Time-dependent Raman amplitude and the Raman wavefunction

Result and conventions

Consider a model oxygen vacancy in a gate oxide. It has an electronic ground state g, one excited state e and one effective vibrational mode. Light of photon energy E_L = ħω_L takes the defect from vibrational state χ_i to χ_f, both belonging to g, by way of e. The amplitude is

α_fi = (i/ħ) ∫₀^∞ ⟨φ_f| exp(−iH_e t/ħ) |φ_i⟩ exp[i(E_i + E_L)t/ħ − Γt/ħ] dt = ⟨φ_f|R⟩,   (1)

where the Raman wavefunction |R⟩ solves

(H_e − E_i − E_L − iΓ)|R⟩ = |φ_i⟩.   (2)

H_e is the Hermitian vibrational Hamiltonian of state e, including its electronic energy. E_i and E_f are the energies of χ_i and χ_f. The operator μ is the transition dipole from g to e along one linear polarisation, shared by incident and scattered light, and |φ_i⟩ = μ|χ_i⟩, |φ_f⟩ = μ|χ_f⟩. The energy Γ > 0 damps amplitudes in e as exp(−Γt/ħ), hence populations as exp(−2Γt/ħ). Below, E = E_i + E_L and A = H_e − E − iΓ.

Derivation 1: drive the defect and follow it in time

Step 1. Let the classical field be F exp(−iω_L T) + c.c., with interaction energy −(dipole × field). Keep the part that raises g to e while absorbing a photon. To first order in F, the ground component stays χ_i exp(−iE_i T/ħ), and the excited component obeys

iħ dψ_e/dT = (H_e − iΓ)ψ_e − F φ_i exp(−iET/ħ).

Step 2. The field has been on since the distant past, so the damped initial condition has vanished. Superposing the responses to the source at all earlier times t′ gives

ψ_e(T) = (i/ħ)F ∫ exp[−i(H_e − iΓ)(T − t′)/ħ] φ_i exp(−iEt′/ħ) dt′, with t′ from −∞ to T.

Step 3. Substitute t = T − t′, the time spent in e:

ψ_e(T) = F exp(−iET/ħ)|R⟩,
|R⟩ = (i/ħ) ∫₀^∞ exp(−iAt/ħ)|φ_i⟩ dt.   (3)

The Raman wavefunction is therefore the steady vibrational state that the light maintains in e, per unit field.

Step 4. Scattered light comes from the transition dipole between ψ_e and χ_f exp(−iE_f T/ħ). Its part at the emission frequency is

p_fi(T) = F ⟨φ_f|R⟩ exp[−i(E − E_f)T/ħ].

The scattered photon energy is E_S = E_i + E_L − E_f. Defining α_fi as dipole amplitude divided by field amplitude gives α_fi = ⟨φ_f|R⟩. Inserting (3) gives (1).

Step 5. To obtain (2), apply A to (3) and use A exp(−iAt/ħ) = iħ d/dt exp(−iAt/ħ):

A|R⟩ = −[exp(−iAt/ħ)|φ_i⟩] taken from t = 0 to ∞ = |φ_i⟩.

The upper limit vanishes because Γ > 0.

Derivation 2: scatter one photon at fixed energy

Step 1. Quantise the light in two modes, L and S. The absorbing part of the field operator is ε_L a_L + ε_S a_S, where ε_L and ε_S are the fields per photon. The coupling is V = −μ(ε_L a_L + ε_S a_S) + h.c., with μ raising g to e. Three kinds of state take part:

• incident: χ_i with one photon in L, energy E_i + E_L = E
• intermediate: defect in e, no photon, Hamiltonian H_e − iΓ
• final: χ_f with one photon in S, energy E_f + E_S = E

Step 2. Seek a stationary scattering state of total energy E. To lowest order in the coupling, the incident component feeds the intermediate one:

(E − H_e + iΓ)|ψ_e⟩ = −ε_L|φ_i⟩.

Reversing the sign gives A|ψ_e⟩ = ε_L|φ_i⟩. Since H_e is Hermitian and Γ > 0, A has an inverse. Thus |ψ_e⟩ = ε_L|R⟩, with |R⟩ the unique solution of (2). No time evolution has been used.

Step 3. The coupling from the intermediate to the final state gives the transition matrix element

T_fi = −ε_S* ⟨φ_f|ψ_e⟩ = −ε_S* ε_L ⟨φ_f|R⟩.

A dipole α_fi ε_L in the emission mode has the coupling −ε_S* α_fi ε_L. Comparison gives α_fi = ⟨φ_f|R⟩, with the same definition of α_fi as in the first derivation.

Step 4. Expand |R⟩ in the eigenstates |v⟩ of H_e, written here for a discrete spectrum with energies E_v:

α_fi = Σ_v ⟨φ_f|v⟩⟨v|φ_i⟩ / (E_v − E − iΓ).   (4)

Step 5. Each denominator is an elementary integral:

1/(E_v − E − iΓ) = (i/ħ) ∫₀^∞ exp[−i(E_v − E)t/ħ − Γt/ħ] dt.

For normalisable φ_i and φ_f, the sum of |⟨φ_f|v⟩⟨v|φ_i⟩| is finite by the Cauchy–Schwarz inequality. Damping makes the time integral absolutely convergent, so sum and integral may be exchanged. The sum then becomes ⟨φ_f|exp(−iH_e t/ħ)|φ_i⟩, which gives (1).

What each route assumes

Both routes assume weak light, one excited electronic state, the absorbing-then-emitting term alone, and one constant Γ for all vibrational levels of e.

Derivation 1 also assumes a classical monochromatic field that has been on long enough for the starting transient to decay. It identifies the amplitude through an oscillating dipole.

Derivation 2 instead assumes quantised modes, a single incident photon and conservation of total energy. It identifies the amplitude through a transition matrix element. Its step 4 uses a complete set of eigenstates of H_e.

What detuning does to the time integral

Let ε̄ be the mean of H_e in the normalised state φ_i, and let δ = E − ε̄. The phase and damping factor relative to ε̄ integrates to

∫₀^T exp[(iδ − Γ)t/ħ] dt = ħ{1 − exp[(iδ − Γ)T/ħ]}/(Γ − iδ).

For T → ∞ its modulus is the effective time

τ = ħ/√(δ² + Γ²).

Detuning shortens τ by phase cancellation. The damping time of the amplitude remains ħ/Γ.

To see how τ enters the amplitude, write K = H_e − ε̄ and z = δ + iΓ. Then A = K − z, and algebra gives

A⁻¹ = −1/z − K/z² + K²A⁻¹/z².   (5)

Since 1/|z| = τ/ħ, the term with one power of K, the first to move the vibrational state, carries τ².

Worked model: one displaced mode

Let g and e have the same vibrational quantum ħω, with displaced equilibrium positions and constant real μ. The Huang–Rhys factor S measures the displacement. With ladder operators a and a† of the ground-state mode,

H_e = E₀₀ + ħω[a†a + ½ + S − √S(a + a†)],

where E₀₀ is the zero-phonon energy. Start from χ_0, so E_i = ħω/2 and δ = E_L − E₀₀ − Sħω.

In e, the state χ_0 is a displaced Gaussian that keeps its shape. At time t it is an eigenstate of a with eigenvalue √S(1 − exp(−iωt)). Removing the phase exp[−i(E₀₀ + ħω/2)t/ħ], its overlap with χ_n is

c_n(t) = [√S(1 − exp(−iωt))]ⁿ/√(n!) × exp[−S(1 − exp(−iωt))].

Equation (1) becomes

α_n0 = (iμ²/ħ) ∫₀^∞ c_n(t) exp[i(E_L − E₀₀)t/ħ − Γt/ħ] dt.

Equation (2) becomes a set of linear equations for the components of |R⟩ in the states χ_n. Component n, multiplied by μ, is α_n0.

The assumed parameters are ħω = 40 meV, S = 2, Γ = 20 meV and E₀₀ = 3.0 eV. Two photon energies give:

Quantity | Laser A | Laser B
E_L (eV) | 3.1 | 2.6
δ (meV) | 20 | −480
τ (fs) | 23.3 | 1.37
|α_10| (units of μ²/ħω) | 0.448 | 0.00938
|α_20|²/|α_10|² | 0.446 | 0.0216

For laser A, the time integral and the linear equations give the same α_10 and α_20.

One vibrational period is 103 fs, and the damping time ħ/Γ is 32.9 fs for both lasers. Laser B has the shorter effective time and the smaller ratio of overtone to fundamental.

For the fundamental, the first term of (5) vanishes because χ_1 and χ_0 are orthogonal. The second gives

α_10 ≈ μ²ħω√S/(δ + iΓ)².

For laser B its modulus is 0.00980 in units of μ²/ħω, within a tenth of the full value in the table. These numbers belong to the model defect with its assumed parameters.

The photon energy E_L is varied through the onset of resonance, and |α_10| from the full calculation is plotted with its leading term, for fixed ħω = 40 meV, S = 2, Γ = 20 meV and E₀₀ = 3.0 eV. At the low-energy end the two curves nearly coincide. At δ = 0 the leading term peaks at 5.66 in units of μ²/ħω, while the full amplitude stays far lower.

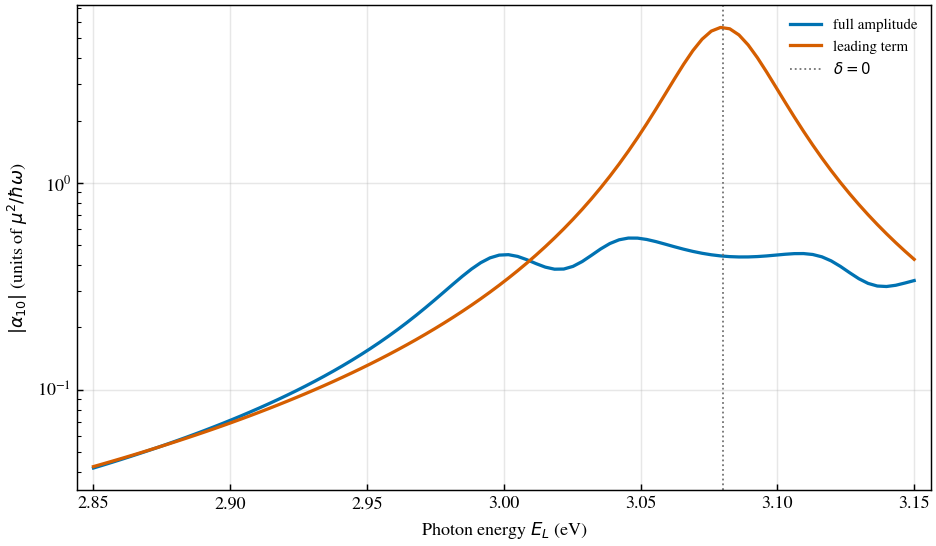

